# Lifetime from the storage time of a switched junction diode

## The model and its conventions

I treat a gold-doped fast silicon diode as a model system with one state variable, the stored excess minority charge $Q$. The terminal current $i$ is positive in the forward direction. Charge arrives through the terminals and disappears by recombination with a lifetime $\tau$ that I take to be independent of $Q$:

$$\frac{dQ}{dt}=i-\frac{Q}{\tau}.$$

The charge of the depletion layer is left out of the balance. A steady forward current $i=I_F$ has set $dQ/dt=0$ before the switching, so the initial charge is

$$Q(0)=I_F\tau .$$

At $t=0$ the current jumps to $i=-I_R$ and stays there until $Q=0$. Both $I_F$ and $I_R$ denote positive magnitudes. The storage time $t_s$ is the time at which $Q$ reaches zero.

## The problem

The readings below are made for this exercise and rounded to a tenth of a nanosecond. The forward current is 10 mA throughout, and the reverse current is varied. The recorded time $m$ runs from the trigger of the timing channel to the end of the storage phase.

| $k$ | $I_R$ (mA) | $m$ (ns) |
|---|---|---|
| 1 | 2 | 18.8 |
| 2 | 4 | 13.2 |
| 3 | 10 | 7.8 |
| 4 | 20 | 4.9 |
| 5 | 40 | 3.0 |

The timing channel may add a constant delay $d$, the same in every row. The timing errors are independent and normal, with zero mean and a standard deviation $s$ of 0.1 ns, which includes the rounding. The ratio $I_F/I_R$ may also carry a scale error common to all rows, of at most 2 percent in magnitude.

I want the lifetime $\tau$, the delay $d$ and the initial charge $Q(0)$, together with the effect of both kinds of error.

## From charge balance to a straight line

During the storage phase the balance reads

$$\frac{dQ}{dt}=-\left(I_R+\frac{Q}{\tau}\right).$$

I separate the variables and integrate from the initial charge down to zero:

$$t_s=\int_0^{I_F\tau}\frac{dQ}{I_R+Q/\tau}
=\tau\ln\frac{I_R+I_F}{I_R}
=\tau\ln\left(1+\frac{I_F}{I_R}\right).$$

The charge along the way is

$$Q(t)=-I_R\tau+(I_F+I_R)\tau e^{-t/\tau}.$$

It starts at $I_F\tau$ and vanishes at the same $t_s$.

With $r_k=I_F/I_{R,k}$ and $x_k=\ln(1+r_k)$, the readings obey

$$m_k=d+\tau x_k+\eta_k,$$

where $\eta_k$ is the timing error. The lifetime is the slope of a straight line and the delay is its intercept.

## A first estimate from two rows

The delay cancels in a difference. Rows 1 and 5 give

$$\tau_{15}=\frac{m_1-m_5}{x_1-x_5},\qquad
\sigma(\tau_{15})=\frac{\sqrt2\,s}{x_1-x_5}.$$

I get 10.07 ns, with a standard deviation of 0.09 ns. The other three rows have not entered yet.

## The fit to all rows

I minimise $\sum_k(m_k-d-\tau x_k)^2$. Let $n=5$, let a bar denote the mean over the rows, and let

$$S_{xx}=\sum_k(x_k-\bar x)^2 .$$

Setting the derivatives with respect to $d$ and $\tau$ to zero yields

$$\hat\tau=\frac{\sum_k(x_k-\bar x)m_k}{S_{xx}},\qquad
\hat d=\bar m-\hat\tau\bar x .$$

The sums are $\bar x$ = 0.8733 and $S_{xx}$ = 1.662. The estimates are

- $\hat\tau$ = 10.01 ns,
- $\hat d$ = 0.80 ns.

The residuals $m_k-\hat d-\hat\tau x_k$ follow:

| $k$ | $x_k$ | residual (ns) |
|---|---|---|
| 1 | 1.7918 | 0.067 |
| 2 | 1.2528 | -0.138 |
| 3 | 0.6931 | 0.063 |
| 4 | 0.4055 | 0.042 |
| 5 | 0.2231 | -0.033 |

## How timing errors carry through

The slope is a linear function of the readings, so its error is

$$\delta\hat\tau=\sum_k w_k\eta_k,\qquad w_k=\frac{x_k-\bar x}{S_{xx}} .$$

The errors are independent, and $\sum_k w_k^2=1/S_{xx}$. Hence

$$\sigma_\tau=\frac{s}{\sqrt{S_{xx}}}.$$

For the intercept I use $\delta\hat d=\bar\eta-\bar x\,\delta\hat\tau$. The weights $w_k$ sum to zero, so $\bar\eta$ and $\delta\hat\tau$ are uncorrelated. This gives

$$\sigma_d=s\sqrt{\frac1n+\frac{\bar x^2}{S_{xx}}},\qquad
\operatorname{cov}(\hat\tau,\hat d)=-\frac{s^2\bar x}{S_{xx}} .$$

The standard deviations are 0.078 ns for the lifetime and 0.081 ns for the delay. The covariance is negative: an error that raises the slope tends to lower the intercept.

The fit cannot have a larger variance than the two-row estimate. For any real $a$ and $b$, $a^2+b^2\ge(a-b)^2/2$. With $a=x_1-\bar x$ and $b=x_5-\bar x$ this means $S_{xx}\ge(x_1-x_5)^2/2$, and therefore $\sigma_\tau\le\sigma(\tau_{15})$.

## Do the readings require the delay?

I divide the residual sum of squares by $s^2$ and call the result $\chi^2$. Two parameters were fitted, so for normal errors $\chi^2$ has mean $n-2=3$ and standard deviation $\sqrt6$. The readings give 3.04, which lies within one standard deviation of the mean.

Now I force $d=0$. The slope becomes

$$\tau_0=\frac{\sum_kx_km_k}{\sum_kx_k^2}
=\hat\tau+\hat d\,\frac{\sum_kx_k}{\sum_kx_k^2},$$

where the second form follows from the normal equation $\sum_k x_km_k=\hat d\sum_k x_k+\hat\tau\sum_k x_k^2$.

To find the new residual sum, I change the intercept by $a$ and the slope by $b$ from their fitted values. The normal equations remove the cross terms, and the sum of squares grows by $\sum_k(a+bx_k)^2$. Its minimum over $b$ is

$$a^2\left[n-\frac{(\sum_kx_k)^2}{\sum_kx_k^2}\right]
=a^2\,\frac{nS_{xx}}{\sum_kx_k^2}
=a^2\,\frac{s^2}{\sigma_d^2}.$$

With $a=-\hat d$ I obtain

$$\chi_0^2=\chi^2+\frac{\hat d^{\,2}}{\sigma_d^2}.$$

The forced fit returns a lifetime of 10.65 ns and $\chi_0^2$ = 100. If the delay were zero, this quantity would have mean 4 and standard deviation $\sqrt8$. It exceeds the mean by more than ten such standard deviations, so I reject $d=0$ under the stated error model and keep the intercept.

The two fitted lines cross near $x$ = 1.25, and the line forced through the origin is the steeper one. They are plotted with the readings $m_k$ against $x=\ln(1+I_F/I_R)$, at a fixed forward current of 10 mA. The three readings at the smallest $x$ lie above the forced line, while the line with the delay follows all five closely.

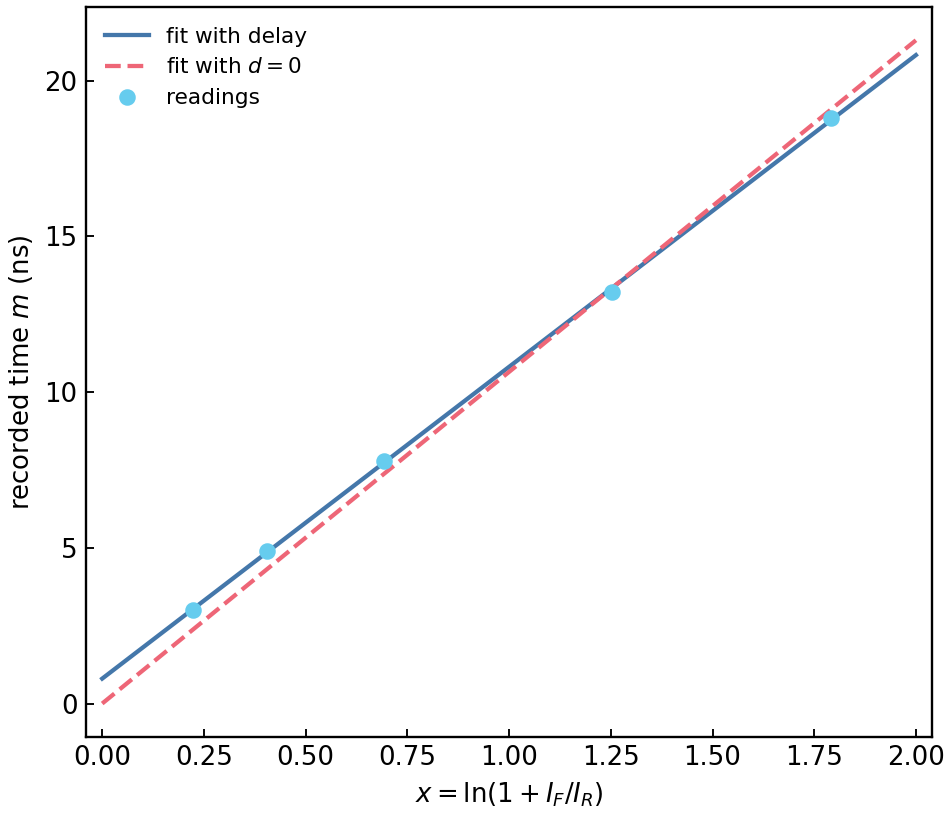

## How a current-scale error carries through

Let the true ratio be $r_k/(1+\varepsilon)$, where $r_k$ is the recorded ratio and $\varepsilon$ is common to all rows. If $I_F$ is correct, this means that the true reverse current is $(1+\varepsilon)$ times the recorded one. To first order in $\varepsilon$,

$$\ln\left(1+\frac{r_k}{1+\varepsilon}\right)=x_k-\varepsilon u_k,\qquad
u_k=\frac{r_k}{1+r_k}=1-e^{-x_k}.$$

Without timing errors the readings are then $m_k=d+\tau x_k-\varepsilon\tau u_k$. I insert them into the two estimators:

$$\hat\tau=\tau(1-\varepsilon B),\qquad
\hat d=d-\varepsilon\tau(\bar u-B\bar x),\qquad
B=\frac{\sum_k(x_k-\bar x)u_k}{S_{xx}} .$$

The factor $B$ lies between 0 and 1. To see this, I write numerator and denominator as sums over pairs of rows:

$$B=\frac{\sum_{j<k}(x_j-x_k)(u_j-u_k)}{\sum_{j<k}(x_j-x_k)^2}.$$

By the mean value theorem $u_j-u_k=e^{-\xi}(x_j-x_k)$, with a positive $\xi$ between $x_j$ and $x_k$. Each term of the numerator is thus positive and smaller than its partner in the denominator. To first order, the relative error of the lifetime is smaller than that of the current ratio.

Here $B$ = 0.398. With $\hat\tau$ in place of $\tau$ in the correction, the largest allowed scale error shifts the lifetime by 0.080 ns and the delay by 0.034 ns in magnitude. Both estimates fall when $\varepsilon$ is positive. These shifts are common to the whole data set, so repeating the readings with the same current scale does not average them out.

## The stored charge and where it goes

With $I_F$ taken as correct, the initial charge is $Q(0)=I_F\hat\tau$ = 100 pC. Timing errors give it a standard deviation $I_F\sigma_\tau$ of 0.78 pC.

The reverse current carries away $I_Rt_s$. As a fraction of the initial charge this is

$$f(r)=\frac{I_Rt_s}{I_F\tau}=\frac{\ln(1+r)}{r}=\int_0^1\frac{dy}{1+ry}.$$

The remaining fraction $1-f$ recombines during the storage phase. The integrand falls with $r$ for every $y>0$, so a larger reverse current at fixed $I_F$ extracts a larger fraction through the terminals. In row 1 the fraction is 0.358, and in row 5 it is 0.893. The lifetime cancels from $f$, so these two fractions depend on the current ratios alone.

## A prediction without the channel delay

For equal forward and reverse currents the model gives $t_s=\hat\tau\ln2$ = 6.94 ns. The timing errors contribute a standard deviation $\sigma_\tau\ln2$ of 0.054 ns. The intercept $\hat d$ does not enter, because it belongs to the timing channel.

## Result

| quantity | estimate | timing, one standard deviation | current scale, largest first-order shift |
|---|---|---|---|
| $\tau$ (ns) | 10.01 | 0.08 | 0.08 |
| $d$ (ns) | 0.80 | 0.08 | 0.03 |

I keep the two error columns separate: the first is a standard deviation of independent errors, and the second is a bound on a common shift. The inference rests on a charge-independent lifetime, a steady initial state, an abrupt current reversal, a constant reverse current until $Q=0$, and a delay common to all rows.